## Logarithmic coarsening of one-dimensional mounds

### Premises and conventions

The height $h(x,t)$ is measured from the mean height of the growing film, so the uniform deposition rate drops out. It depends on one coordinate $x$. The slope is $m=h_x$, and subscripts $x$ and $t$ denote derivatives. The derivation uses these premises.

1. Growth is noiseless and conserves the deposited volume, $h_t=-\partial_x J_{\rm tot}$, with
$$J_{\rm tot}=\nu m\left(1-\frac{m^2}{m_0^2}\right)+K m_{xx},\qquad \nu,K,m_0>0 .$$
The first term is the uphill current $J$. The second gives the smoothing term $-K h_{xxxx}$ in $h_t$.
2. The surface consists of facets with slopes close to $\pm m_0$, separated by narrow slope kinks. The facet lengths are large compared with the kink width. Results are kept to leading order in the ratio of these lengths.
3. When a facet has shrunk to a fixed small number of kink widths, its two kinks annihilate within a time that grows no faster than a power of the spacing of the array.
4. Each regular array of mounds carries a small modulation of its facet lengths, with an amplitude $u_0$ that is the same at every stage of coarsening.

The mound spacing $\Lambda$ is the distance from crest to crest. One mound contains one rising and one falling facet, so a regular array with facet length $\ell$ has $\Lambda=2\ell$.

### Slope equation and the single kink

Differentiating the growth equation with respect to $x$ gives
$$m_t=\mu_{xx},\qquad \mu=V'(m)-K m_{xx},\qquad V(m)=\frac{\nu}{4m_0^2}\left(m^2-m_0^2\right)^2 .$$
Indeed $V'(m)=-\nu m(1-m^2/m_0^2)$, hence $\mu=-J_{\rm tot}$.

A stationary kink between $-m_0$ and $m_0$ has $\mu=0$. It is
$$m=m_0\tanh\frac{\kappa x}{2},\qquad \kappa=\sqrt{\frac{2\nu}{K}} .$$
To verify this, write $T=\tanh(\kappa x/2)$. Then $m_{xx}=-\tfrac12\kappa^2m_0T(1-T^2)$, so $Km_{xx}=-\nu m_0T(1-T^2)=V'(m)$. The kink width is of order $1/\kappa$, and for $\kappa x\gg1$ the profile approaches its facet as
$$m\simeq m_0\left(1-2e^{-\kappa x}\right).$$

### The force on a kink

Let the kinks sit at $x_n$, in increasing order. Facet $n$ lies between $x_n$ and $x_{n+1}$, has length $\ell_n=x_{n+1}-x_n$ and slope close to $s_nm_0$, where $s_n=\pm1$ and $s_{n\pm1}=-s_n$. Write $e_n=e^{-\kappa\ell_n}$.

On facet $n$ set $m=s_n(m_0-w)$ with small $w$. Linearising $\mu$ gives
$$K w_{xx}=2\nu w+s_n\mu .$$
The homogeneous solutions are $e^{\pm\kappa x}$, and matching them to the tails of the two bounding kinks fixes their amplitudes at $2m_0$. The part of $w$ driven by $\mu$ is of the order of $\mu/\nu$, which is of higher order in the exponentials. At the middle of the facet the two tails add:
$$w_{\rm mid}=4m_0e^{-\kappa\ell_n/2},\qquad m_x\simeq0 .$$
Since $V''(m_0)=2\nu$, the potential there is
$$V_n=\tfrac12 V''(m_0)\,w_{\rm mid}^2=16\,\nu m_0^2\,e_n .$$

Now multiply $\mu=V'(m)-Km_{xx}$ by $m_x$ and integrate from the middle of facet $n-1$ to the middle of facet $n$. The right-hand side is a total derivative:
$$\int\mu\,m_x\,dx=\left[V(m)-\tfrac12Km_x^2\right]=V_n-V_{n-1}.$$
On the left, $m_x$ is concentrated within about $1/\kappa$ of $x_n$, and $\mu$ varies over the much longer distance $\ell$. So $\mu$ may be replaced by its value $\mu_n$ at the kink, while $m$ changes by $2s_nm_0$. Therefore
$$\mu_n=8\nu m_0s_n\left(e_n-e_{n-1}\right).$$
The kinks thus influence each other through terms that decay exponentially with their distance.

### Transport between kinks

A kink moving with velocity $\dot x_n$ has $m_t=-\dot x_nm_x$. Integrating $m_t=\mu_{xx}$ across it gives
$$\mu_x(x_n^+)-\mu_x(x_n^-)=-2s_nm_0\dot x_n .$$
On the facets $m_t$ vanishes to leading order, so $\mu$ is linear between neighbouring kinks. Hence
$$2s_nm_0\dot x_n=\frac{\mu_n-\mu_{n+1}}{\ell_n}+\frac{\mu_n-\mu_{n-1}}{\ell_{n-1}} .$$
Because the signs alternate,
$$\mu_n-\mu_{n+1}=8\nu m_0s_n(e_{n+1}-e_{n-1}),\qquad \mu_n-\mu_{n-1}=8\nu m_0s_n(e_n-e_{n-2}),$$
and the kink velocity becomes
$$\dot x_n=4\nu\left[\frac{e_{n+1}-e_{n-1}}{\ell_n}+\frac{e_n-e_{n-2}}{\ell_{n-1}}\right].$$
In $\dot\ell_n=\dot x_{n+1}-\dot x_n$ the two terms with denominator $\ell_n$ cancel. This leaves the facet-length law
$$\dot\ell_n=4\nu\left[\frac{e_{n+2}-e_n}{\ell_{n+1}}-\frac{e_n-e_{n-2}}{\ell_{n-1}}\right].$$
The contribution of $e_n$ itself is negative: the attraction of the two bounding kinks shortens their facet. Length is exchanged between facets of equal slope, and the total length of rising facets stays constant, as conservation of the mean slope requires. The selected slope $m_0$ has cancelled.

### Instability of a regular array

Put $\ell_n=\ell+\epsilon_n$ with small $\epsilon_n$. Then $e_n\simeq e^{-\kappa\ell}(1-\kappa\epsilon_n)$, and to first order
$$\dot\epsilon_n=\frac{4\nu\kappa e^{-\kappa\ell}}{\ell}\left(2\epsilon_n-\epsilon_{n+2}-\epsilon_{n-2}\right).$$
For $\epsilon_n\propto e^{iqn}$ the growth rate is
$$\sigma(q)=\frac{16\nu\kappa e^{-\kappa\ell}}{\ell}\sin^2q .$$
Every regular array is therefore unstable. The largest rate occurs at $q=\pi/2$:
$$\sigma=\frac{16\nu\kappa}{\ell}e^{-\kappa\ell}.$$

### Lifetime of a regular array

The fastest mode can be followed beyond the linear regime. Take a pattern that repeats after four facets, with
$$\ell_0=\ell-u,\qquad \ell_1=\ell_3=\ell,\qquad \ell_2=\ell+u .$$
Since $e_1=e_3$, the facet-length law gives $\dot\ell_1=\dot\ell_3=0$, so the pattern keeps this form. For $\ell_0$ it gives $\dot\ell_0=8\nu(e_2-e_0)/\ell$, or
$$\dot u=\frac{8\nu}{\ell}\left[e^{-\kappa(\ell-u)}-e^{-\kappa(\ell+u)}\right]=\frac{\sigma}{\kappa}\sinh\kappa u .$$
Separate the variables and set $y=\kappa u$. Starting from $u_0$, the solution diverges after the time
$$T=\frac1\sigma\int_{\kappa u_0}^{\infty}\frac{dy}{\sinh y}=\frac{A}{\sigma},\qquad A=\ln\coth\frac{\kappa u_0}{2}.$$

The law ceases to apply when $\ell_0$ has fallen to a length $b$ of a few kink widths. The part of $T$ that is then still left is
$$\frac1\sigma\ln\coth\frac{\kappa(\ell-b)}{2}\simeq\frac{2e^{-\kappa(\ell-b)}}{\sigma}=\frac{\ell e^{\kappa b}}{8\nu\kappa}.$$
At fixed $b$ it grows linearly with $\ell$, whereas $T$ grows as $\ell e^{\kappa\ell}$. By premise 3 the true duration of the last stage also grows no faster than a power of $\ell$. So $T$ is the lifetime of the array to leading order.

When facet 0 disappears, $u=\ell$. Facets $-1$ and $1$ have equal slope and join to a facet of length $2\ell$, and facet 2 also has length $2\ell$. The result is a regular array with doubled mound spacing.

### Coarsening law

Inserting $\ell=\Lambda/2$ into $T=A/\sigma$ gives
$$T(\Lambda)=\frac{A\Lambda}{32\nu\kappa}\,e^{\kappa\Lambda/2}.$$
This function increases with $\Lambda$. For each time $t$ it therefore defines one survival spacing $\Lambda_*(t)$ by $T(\Lambda_*)=t$: regular arrays with smaller spacing have coarsened by time $t$, and those with larger spacing have not. With $w=\kappa\Lambda_*/2$ and $\kappa^2=2\nu/K$ the condition reads
$$we^w=z,\qquad z=\frac{32\nu^2t}{AK}.$$
Its solution is the Lambert function $w=W(z)$, so that
$$\Lambda_*(t)=\sqrt{\frac{2K}{\nu}}\;W\!\left(\frac{32\nu^2t}{AK}\right).$$
Taking the logarithm of $we^w=z$ gives $\ln z=w+\ln w$. As $t\to\infty$, $w\to\infty$ and $w/\ln z\to1$. Hence
$$\boxed{\;\Lambda_*(t)\simeq\sqrt{\frac{2K}{\nu}}\;\ln t\qquad(t\to\infty)\;}$$
Here $t$ is the number of any fixed time units; a change of unit adds a constant, which does not affect the leading term. 

The survival spacing also governs a surface that coarsens through successive doublings, $\Lambda_k=2^k\Lambda_0$. Stage $k$ ends at $t_k=\sum_{j\le k}T(\Lambda_j)$. From
$$\frac{T(2\Lambda)}{T(\Lambda)}=2e^{\kappa\Lambda/2}$$
the last term dominates the sum, so $t_k/T(\Lambda_k)\to1$ and
$$\frac{\Lambda_k}{\ln t_k}\to\sqrt{\frac{2K}{\nu}} .$$
The boxed law is thus the spacing reached at the end of each stage. Directly after a doubling the spacing is twice this value, and the ratio then falls back to one as $\ln t$ grows during the next stage. The staircase $\Lambda(t)$ has the logarithmic law as its asymptotic lower envelope.

### Numerical illustration: a model Si(001) surface

Let $x$ run along one dimer direction of a model Si(001) surface, with the height uniform in the perpendicular direction. The assumed parameters are $\nu=$ 10 nm²/s, $K=$ 500 nm⁴/s and a modulation amplitude $u_0=$ 1 nm. The results belong to this model.

The inverse kink width parameter is $\kappa=$ 0.200 nm⁻¹, the coefficient of the logarithm is $\sqrt{2K/\nu}=$ 10 nm, and $A=$ 2.31. The survival spacing at two growth times follows from the Lambert form:

| Growth time (s) | $z$ | $w=\kappa\ell$ | $\Lambda_*$ (nm) |
|---|---|---|---|
| 3600 | 9990 | 7.23 | 72.3 |
| 36000 | 9.99 × 10⁴ | 9.28 | 92.8 |

At the first time the expansion parameter $1/(\kappa\ell)$ is 0.14. The tenfold longer growth raises the spacing by 20.5 nm, less than the asymptotic increment $\sqrt{2K/\nu}\,\ln10=$ 23.0 nm. The difference has the sign required by
$$\frac{d\Lambda_*}{d\ln t}=\sqrt{\frac{2K}{\nu}}\,\frac{w}{1+w},$$
which follows from differentiating $\ln z=w+\ln w$.

An array that doubles its spacing at the first time, from 72.3 nm to 145 nm, then has a lifetime $T(2\Lambda_*)=2e^{w}T(\Lambda_*)=$ 9.95 × 10⁶ s before the next doubling.

Directly after a doubling the spacing is twice the survival spacing, and the ratio then falls back to one during the next stage. The staircase $\Lambda(t)$ of this array is plotted with $\Lambda_*(t)$ and the leading law $\sqrt{2K/\nu}\,\ln t$, with $t$ in seconds, for fixed $\nu=$ 10 nm²/s, $K=$ 500 nm⁴/s and $u_0=$ 1 nm. Each step ends on the curve of $\Lambda_*$, while the leading law runs somewhat above that curve over the whole range shown.

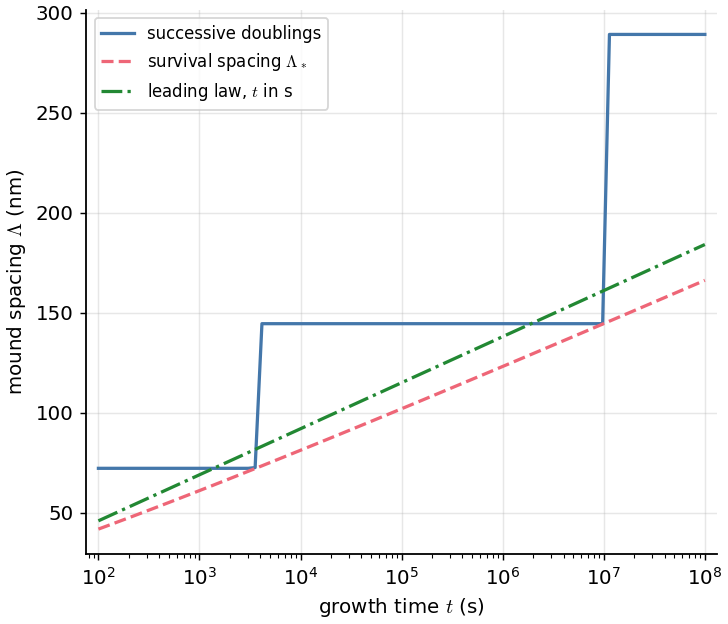

